Properties of the buffered 14-7 potential

Definition and statement

Two atoms at distance r have the energy E = εf(ρ), where ε > 0 is an energy scale, R* > 0 is a length scale, ρ = r/R* ≥ 0, and

f(ρ) = [(1 + δ)/(ρ + δ)]⁷ [(1 + γ)/(ρ⁷ + γ) − 2].   (1)

The buffering constants satisfy 0 < δ < γ < 1, and all numbers below are for δ = 0.07 and γ = 0.12. Write p = 1/(1 + δ) and q = 1/(1 + γ). A prime denotes a derivative with respect to ρ. The reduced curvature is f″, so that d²E/dr² = εf″/R*².

The potential has five properties.

(a) At r = R* the energy is −ε and the slope is positive:

f(1) = −1,   f′(1) = 7(p − q) = 0.292.   (2)

(b) The function changes sign once, at ρ₀ = [(1 − γ)/2]^(1/7) = 0.8893. It falls strictly to a single minimum at ρₘ < 1 and rises strictly beyond it. The minimum lies at ρₘ = 0.99618 and has the depth 1.000565 ε.

(c) The reduced curvature at ρ = 1 is

f″(1) = 98q² + 98pq − 56p² − 42q = 73.5.   (3)

At the minimum it is larger, f″(ρₘ) = 79.6.

(d) The energy at zero distance is finite and is the greatest value of the potential:

f(0) = [(1 + δ)/δ]⁷ (1 − γ)/γ = 1.43 × 10⁹.   (4)

(e) At large distance

f(ρ) = −2(1 + δ)⁷ ρ⁻⁷ [1 − 7δ/ρ + O(ρ⁻²)],   (5)

with 2(1 + δ)⁷ = 3.212.

First derivation: differentiation of the two factors

Put u = ρ⁷ + γ and f = AB, with

A = [(1 + δ)/(ρ + δ)]⁷,   B = (1 + γ)/u − 2.

The derivatives of the factors are

A′ = −[7/(ρ + δ)] A,   A″ = [56/(ρ + δ)²] A,

B′ = −7(1 + γ)ρ⁶/u²,   B″ = 98(1 + γ)ρ¹²/u³ − 42(1 + γ)ρ⁵/u².

At ρ = 1, where u = 1 + γ, the first factor has A = 1, A′ = −7p and A″ = 56p². The second has B = −1, B′ = −7q and B″ = 98q² − 42q. The product rule gives f(1) = −1 and

f′(1) = A′B + AB′ = 7p − 7q,

f″(1) = A″B + 2(A′B′) + AB″ = −56p² + 98pq + 98q² − 42q.

These are (2) and (3). The slope is positive because δ < γ means p > q.

For general ρ, bringing A′B + AB′ to a common denominator gives

f′ = [7/(ρ + δ)] AP/u²,   (6)

where P = 2u² − (1 + γ)u − (1 + γ)ρ⁶(ρ + δ). Inserting u turns this into

P(ρ) = 2ρ¹⁴ − 2(1 − γ)ρ⁷ − δ(1 + γ)ρ⁶ − γ(1 − γ).   (7)

The other factors in (6) are positive, so f′ has the sign of P. For ρ > 0,

P/ρ¹⁴ = 2 − 2(1 − γ)ρ⁻⁷ − δ(1 + γ)ρ⁻⁸ − γ(1 − γ)ρ⁻¹⁴.

Each subtracted term is positive and decreases with ρ. The quotient therefore rises strictly from −∞ towards 2 and vanishes at one point, ρₘ. Hence f falls before ρₘ and rises after it. Since P(1) = (γ − δ)(1 + γ) is positive, ρₘ < 1.

Solving P = 0 numerically gives ρₘ = 0.996183, and (1) then gives f(ρₘ) = −1.000565. Since A is positive, f has the sign of B, which passes from positive to negative at u = (1 + γ)/2, that is at ρ⁷ = (1 − γ)/2. This completes (b).

When (6) is differentiated at ρₘ, the terms that contain P itself vanish, leaving

f″(ρₘ) = [7/(ρ + δ)] A [28ρ¹³ − 14(1 − γ)ρ⁶ − 6δ(1 + γ)ρ⁵]/u²,

with the right side taken at ρ = ρₘ. Its value is 79.59, which completes (c).

At ρ = 0 the factors are A = [(1 + δ)/δ]⁷ and B = (1 − γ)/γ, and their product is (4). It is the greatest value because f falls up to ρₘ and is negative from there on. For large ρ, A = (1 + δ)⁷ρ⁻⁷(1 + δ/ρ)⁻⁷ and B = −2 + O(ρ⁻⁷). With (1 + δ/ρ)⁻⁷ = 1 − 7δ/ρ + O(ρ⁻²), their product is (5).

Second derivation: root counting and polynomial division

This route works with polynomial coefficients and takes no result from the first. Write f = N/D, with

N = (1 + δ)⁷(1 − γ − 2ρ⁷),   D = (ρ + δ)⁷(ρ⁷ + γ).

All fifteen coefficients of D are positive, so f is continuous for ρ ≥ 0 and has the sign of N. It is positive below ρ₀ and negative above. The ratio of the constant terms, (1 + δ)⁷(1 − γ)/(δ⁷γ), is (4). At the high-order end, D = ρ¹⁴ + 7δρ¹³ + …, and dividing this into the leading term −2(1 + δ)⁷ρ⁷ of N gives (5).

The shape of the curve follows from counting how often it meets a level λ. The crossings are the positive roots of the polynomial N − λD. By Descartes' rule of signs, their number is at most the number of sign changes in its sequence of nonzero coefficients.

For λ ≥ 0, no coefficient after the constant term is positive, so there is at most one crossing. The continuous function f thus takes no value twice between 0 and ρ₀, and it falls strictly from f(0) to zero. This proves that f(0) is the greatest value.

For λ < 0, every coefficient is positive except possibly that of ρ⁷, so there are at most two crossings. Beyond ρ₀ the function is negative and tends to zero, so it attains a least value. It does so at a single point ρₘ, because two such points would give a level slightly above that value at least four crossings. By the intermediate value theorem, each level between f(ρₘ) and zero is met on both sides of ρₘ, and therefore once on each side. Hence f falls strictly up to ρₘ and rises strictly beyond it.

To obtain the values near the well, set ρ = 1 + x and w = (1 + x)⁷ − 1. Dividing Df = N by (1 + δ)⁷(1 + γ) gives

(1 + px)⁷(1 + qw) f = −1 − 2qw.   (8)

Let C(k, j) be the binomial coefficient. The polynomial that multiplies f is 1 + h₁x + h₂x² + …, where

hₖ = C(7, k) pᵏ + q Σ C(7, j) C(7, k − j) p^(k−j),

with the sum over j = 1, …, k. In particular h₁ = 7(p + q) and h₂ = 21p² + 49pq + 21q.

Insert f = f₀ + f₁x + f₂x² + … into (8) and compare powers of x. This gives f₀ = −1 and, for k ≥ 1,

fₖ = −2q C(7, k) − (h₁fₖ₋₁ + h₂fₖ₋₂ + … + hₖf₀).   (9)

The first two steps are

f₁ = −14q + 7(p + q) = 7(p − q),

f₂ = −42q − 49(p² − q²) + 21p² + 49pq + 21q = 49q² + 49pq − 28p² − 21q.

The slope at ρ = 1 is f₁ and the reduced curvature is 2f₂, which proves (2) and (3). Since f₁ > 0, the point ρ = 1 lies on the rising branch, so ρ₀ < ρₘ < 1. Two more steps of (9) give f₃ = −258.2 and f₄ = 1073.

The series converges in any complex disc about ρ = 1 that contains no zero of D. These zeros lie at ρ = −δ and on the circle |ρ| = γ^(1/7), so it converges for |x| < 1 − γ^(1/7) = 0.261. The minimum lies inside this disc, because 1 − ρ₀ = 0.111 is smaller.

The series may therefore be re-expanded about xₘ = ρₘ − 1. With x = xₘ + y, the binomial theorem gives

f = b₀ + b₁y + b₂y² + …,   bⱼ = Σ C(k, j) fₖ xₘ^(k−j),

with the sum over k ≥ j. A nonzero b₁ would give values below b₀ on one side, so the minimum requires b₁ = 0. The depth is then −b₀ε and the reduced curvature is 2b₂. Keeping the terms up to k = n and taking the root of b₁ = 0 nearest to zero gives:

n = 2:   position 0.996026,   depth 1.000580 ε,   curvature 73.49
n = 3:   position 0.996180,   depth 1.000565 ε,   curvature 79.41
n = 4:   position 0.996183,   depth 1.000565 ε,   curvature 79.59

The change of curvature from the first line to the second comes from the cubic term: it adds 6f₃xₘ, which is positive because f₃ and xₘ are both negative.

How much of the well does the truncated series reproduce? The plot compares (1) with its series about ρ = 1, cut off at n = 2, 3 and 4, for δ = 0.07 and γ = 0.12. All three follow f closely near the minimum at ρₘ = 0.99618, but the parabola misses the steep rise towards the sign change at ρ₀ = 0.8893 and the gentler rise on the outer side, an asymmetry that the cubic and quartic terms largely restore.

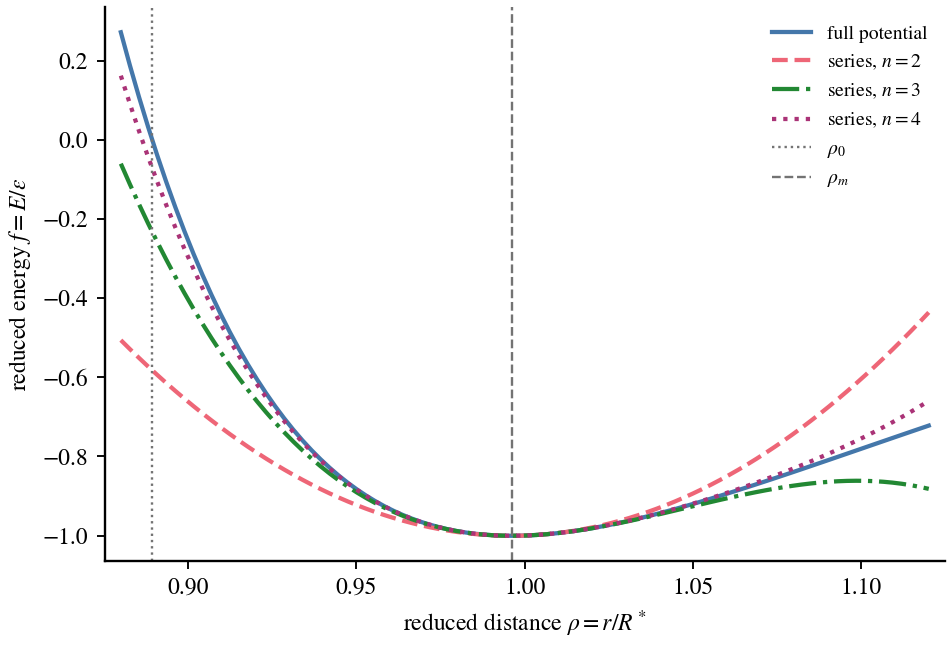

The last position can be checked without the series. Direct evaluation of N/D at a distance η = 0.000001 on either side of it gives two values higher than the value at that position. Since f has a single well, ρₘ lies within η of it. This establishes the numbers in (b) and (c).

What each route assumes

Both routes take (1) as the definition of the pair energy, with constant ε, R*, δ and γ. The conditions δ > 0 and γ > 0 keep the denominator from vanishing at ρ = 0. The condition γ < 1 makes the core positive and supplies the signs used in the two proofs of a single well. The ordering δ < γ enters through the sign of p − q and places the minimum below ρ = 1. By the same arguments the minimum is at ρ = 1 for δ = γ and above it for δ > γ.

The first route uses the differentiability of f, the monotonicity of P/ρ¹⁴ and one numerical root of (7). It truncates no series in locating the minimum, and its formulas for the position, depth and curvature hold throughout the stated range of δ and γ.

The second route uses continuity, Descartes' rule and the power series of a rational function. Its root counting and its proofs of (2) to (5) hold throughout the stated range. Its calculation of the minimum also needs xₘ to lie in the disc of convergence, which was verified for the given δ and γ. Its depth and curvature at the minimum come from a truncated series; for n = 4 both agree with the first route to better than one part in 10⁴.

Interlayer C···C contacts in a model of graphite

The compiled lattice constants of graphite are a = 2.461 Å (Wikipedia) and c = 6.7076 Å (Lebedeva 2016). With two atoms per hexagonal cell of a layer and two layers per period c, the areal density is σ = 4/(√3 a²) = 0.381 Å⁻² and the layer spacing is c/2 = 3.354 Å.

As a model, take two rigid parallel sheets a distance z apart. Their atoms are spread uniformly with density σ and interact across the gap through (1), with an assumed ε = 3 meV. Summing over rings of radius s, with r² = z² + s², gives the energy of one atom with the opposite sheet:

U(z) = 2πσ ∫ E(r) r dr,   from r = z to ∞.

The integral converges by (5), and dU/dz = −2πσzE(z). By (b), U therefore has its minimum where the pair energy changes sign, at z = ρ₀R*. Requiring this spacing to equal c/2 fixes R* = 3.771 Å. Numerical integration then gives the model a binding energy of 43.0 meV per atom of one sheet. Two atoms directly opposite each other repel, since ρ₀ < ρₘ, and the attraction of pairs beyond ρₘR* balances the repulsion of the closer ones.

For one C···C pair of this model, the minimum lies at 3.757 Å, which is 0.0144 Å inside R*. At R* the pair still attracts with a force εf′(1)/R* = 0.232 meV/Å. Its stiffness d²E/dr² is 15.5 meV/Å² at R* and 16.8 meV/Å² at the minimum. Its energy at zero distance is 4.29 × 10⁶ eV, and its tail is −C₇/r⁷ with C₇ = 2(1 + δ)⁷εR*⁷ = 105 eV Å⁷.